# Strain sharing and critical thickness: InGaN on a GaN tile over porous GaN

**Question.** A film of thickness $h_f$ sits on a tile of thickness $h_s$ that can itself stretch. How is the mismatch shared, and when does the first misfit dislocation pay? I want the smallest model that answers both in closed form: one continuous strain and one integer.

## The model

I take a square dense GaN tile of edge $L$ carrying an InGaN film of the same edge. The porous GaN below holds the pair flat but exerts no in-plane force. Strains are small, equal in both in-plane directions and uniform through each layer, up to the tile edge. Elasticity is linear, with biaxial moduli $M_f$ and $M_s$.

The film's relaxed edge exceeds the tile's by $fL$, with $f>0$. I count film compression $e_f$ and tile extension $e_s$ as positive; with tension counted positive, the film strain is $-e_f$.

The integer $n$ is the number of interface dislocations in each of two perpendicular directions. Every line takes up a length $b$, the in-plane edge component of its Burgers vector, and costs a fixed energy $w$ per length. Matching the two edges gives

$$e_f+e_s=\delta_n,\qquad \delta_n=f-\frac{nb}{L}.$$

An equibiaxial strain $e$ stores energy $Me^2$ per volume, because two stresses $Me$ each do work $\tfrac12Me^2$. With $2n$ lines of length $L$, the total energy is

$$E_n=L^2\left[M_fh_fe_f^2+M_sh_s(\delta_n-e_f)^2\right]+2nLw .$$

## Solving for the strain

I complete the square in $e_f$. The bracket becomes

$$K\delta_n^2+(M_fh_f+M_sh_s)\left(e_f-\frac{M_sh_s\,\delta_n}{M_fh_f+M_sh_s}\right)^2,\qquad K=\frac{M_fh_f\,M_sh_s}{M_fh_f+M_sh_s}.$$

The minimum is where the second term vanishes. For the coherent state, $n=0$,

$$e_f=f\,\frac{M_sh_s}{M_sh_s+M_fh_f}.$$

This is the strain partition. The layers carry equal and opposite forces per edge length, $M_fh_fe_f=M_sh_se_s=Kf$.

## Solving for the integer

With the strain at its minimum, $E_n=L^2K\delta_n^2+2nLw$, so

$$E_n-E_0=2nL\left[w-Kb\left(f-\frac{nb}{2L}\right)\right].$$

The bracket grows with $n$. If it is non-negative for $n=1$, it is positive for every larger $n$, so the coherent state first loses its lead to $n=1$. Two states suffice to find the onset.

Now I set $M_f=M_s=M$, which gives $K=Mh_\text{eff}$ with $h_\text{eff}=h_fh_s/(h_f+h_s)$. For $L>b/(2f)$ the crossing $E_1=E_0$ lies at

$$h_\text{eff}=h_1,\qquad h_1=\frac{w}{Mb\,[f-b/(2L)]},$$

or, written for the film,

$$\boxed{\frac1{h_{f,\text{crit}}}=\frac1{h_1}-\frac1{h_s}},\qquad h_{f,\text{crit}}=\frac{h_1h_s}{h_s-h_1}\quad(h_s>h_1).$$

Letting $h_s\to\infty$ identifies $h_1$ as the critical thickness on a rigidly thick tile of the same edge. As $h_s$ falls towards $h_1$, $h_{f,\text{crit}}$ diverges. For $h_s\le h_1$ there is no crossing: $h_\text{eff}<h_s$ at every finite $h_f$, so the coherent state stays lowest.

The force explains this. The mean of the film forces per edge length before and after the slip is $K[f-b/(2L)]$, and at the crossing it equals $w/b$. A thin tile cannot supply that force, however thick the film becomes.

## Numbers

The model parameters are assumed: $M=$ 450 GPa for both layers, $f=$ 0.01, $b=$ 0.32 nm and $L=$ 1000 nm. For the line energy I assume $w=\kappa C_{44}b^2$ with $\kappa=$ 0.5, and take $C_{44}=$ 105 GPa for GaN (compiled value, Oses 2018). Then

- $w=$ 33.6 eV/nm and $w/b=$ 16.8 N/m;
- $h_1=$ 3.79 nm;
- $h_c\equiv w/(Mbf)=$ 3.73 nm, the limit of $h_1$ for $L\to\infty$.

At the onset the partition formula reduces to $e_f/f=1-h_1/h_s$. For three chosen tile thicknesses:

| $h_s$ (nm) | $h_{f,\text{crit}}$ (nm), this tile | $h_{f,\text{crit}}$ (nm), $L\to\infty$ | $e_f/f$ at onset, this tile |
|---|---|---|---|
| 5 | 15.7 | 14.7 | 0.241 |
| 10 | 6.11 | 5.96 | 0.621 |
| 40 | 4.19 | 4.12 | 0.905 |

The thinnest tile in the table permits the thickest coherent film, and that film carries the smallest strain.

For a tile of 3 nm, below $h_1$, I check the thick-film limit. There $h_\text{eff}\to h_s$, and the first crossed pair of lines still costs

$$E_1-E_0\to2Lw\left(1-\frac{h_s}{h_1}\right)=\text{1.40 × 10⁴}\ \text{eV}$$

for the whole tile.

The crossing condition $h_\text{eff}=h_1$ is shown here by plotting $h_\text{eff}$ against $h_f$ for three fixed tile thicknesses, with $M$, $f$, $b$, $L$ and $w$ as above. The curves for $h_s=$ 10 nm and 5 nm meet the line $h_1$ at $h_f=$ 6.11 nm and 15.7 nm, where the coherent state loses its lead. The curve for 3 nm levels off below the line and never crosses it.

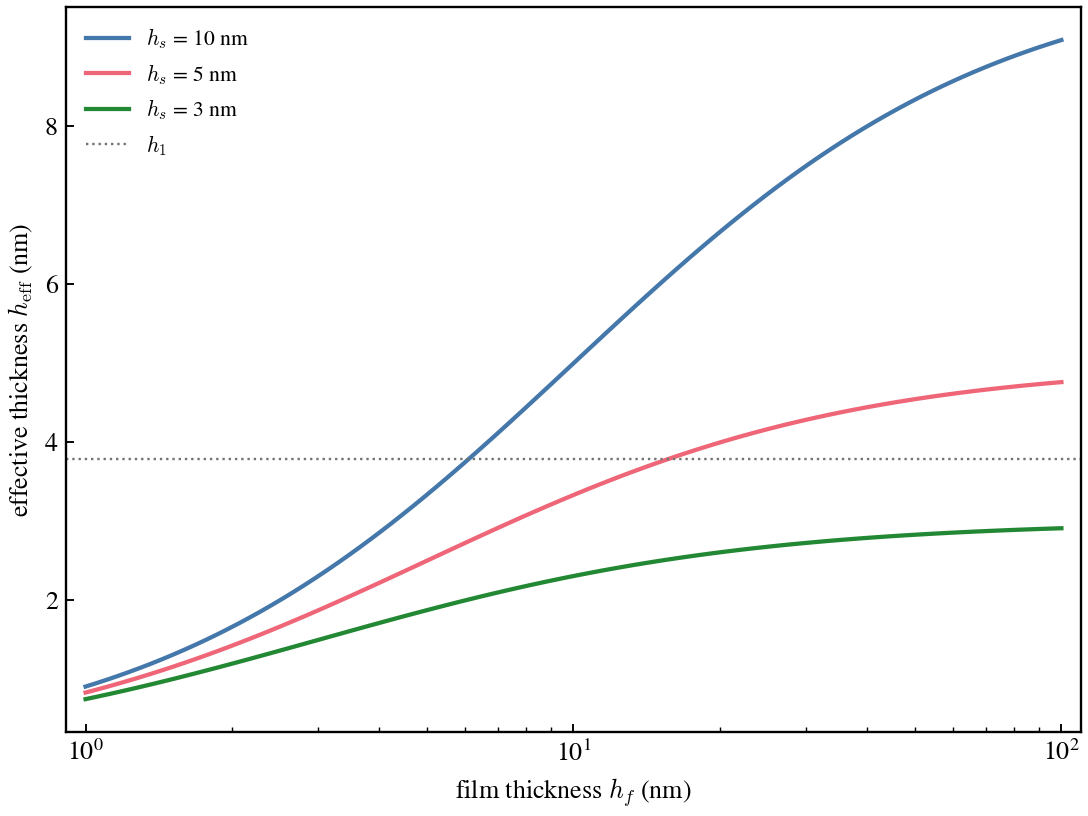

## Against the general statement

The statement for a wide bilayer of equal moduli is

$$\frac1{h_{f,\text{crit}}}\approx\frac1{h_c}-\frac1{h_s}.$$

My two-state model has the same form at any allowed $L$, with $h_1$ in place of $h_c$. For $L\to\infty$ and constant $w$, the sign $\approx$ becomes an equality.

What if $w$ depends on thickness? I keep $L\to\infty$ and consider two cases.

**Case 1: $w=w(h_\text{eff})$.** The crossing condition is $Mbf\,h_\text{eff}=w(h_\text{eff})$. On a thick substrate $h_\text{eff}=h_f$, and the same equation defines $h_c$. If its root is unique, the crossing is again at $h_\text{eff}=h_c$, and the reciprocal rule remains an equality.

**Case 2: $w$ depends on $h_f$ alone.** I try $w(h_f)=w_c[1+\lambda\ln(h_f/h_c)]$ for $h_f\ge h_c$, with $w_c$ the constant value used above and an assumed $\lambda=$ 0.3. The thick-substrate value $h_c$ is unchanged, but the condition becomes

$$\frac{h_fh_s}{h_f+h_s}=h_c\left[1+\lambda\ln\frac{h_f}{h_c}\right].$$

For $h_s=$ 10 nm I find a crossing at $h_f=$ 8.88 nm, against 5.96 nm from the reciprocal rule. So here the rule is an approximation, and it gives the smaller thickness. The protected range survives: for $h_s\le h_c$ the left side stays below $h_c$ while the right side is at least $h_c$.

## If the tile itself is porous

Suppose pores lower the tile's modulus to $M_s=rM$ while $w$ stays constant and the other premises hold. Then

$$K=M\,\frac{h_f\,(rh_s)}{h_f+rh_s},$$

so the tile acts like a dense one of thickness $rh_s$. The divergence moves to $h_s=h_1/r$. With an assumed $r=$ 0.5, that is 7.59 nm, and a porous tile of 10 nm has $h_{f,\text{crit}}=$ 15.7 nm instead of 6.11 nm. Lower stiffness and lower thickness enter through the same product, $M_sh_s$.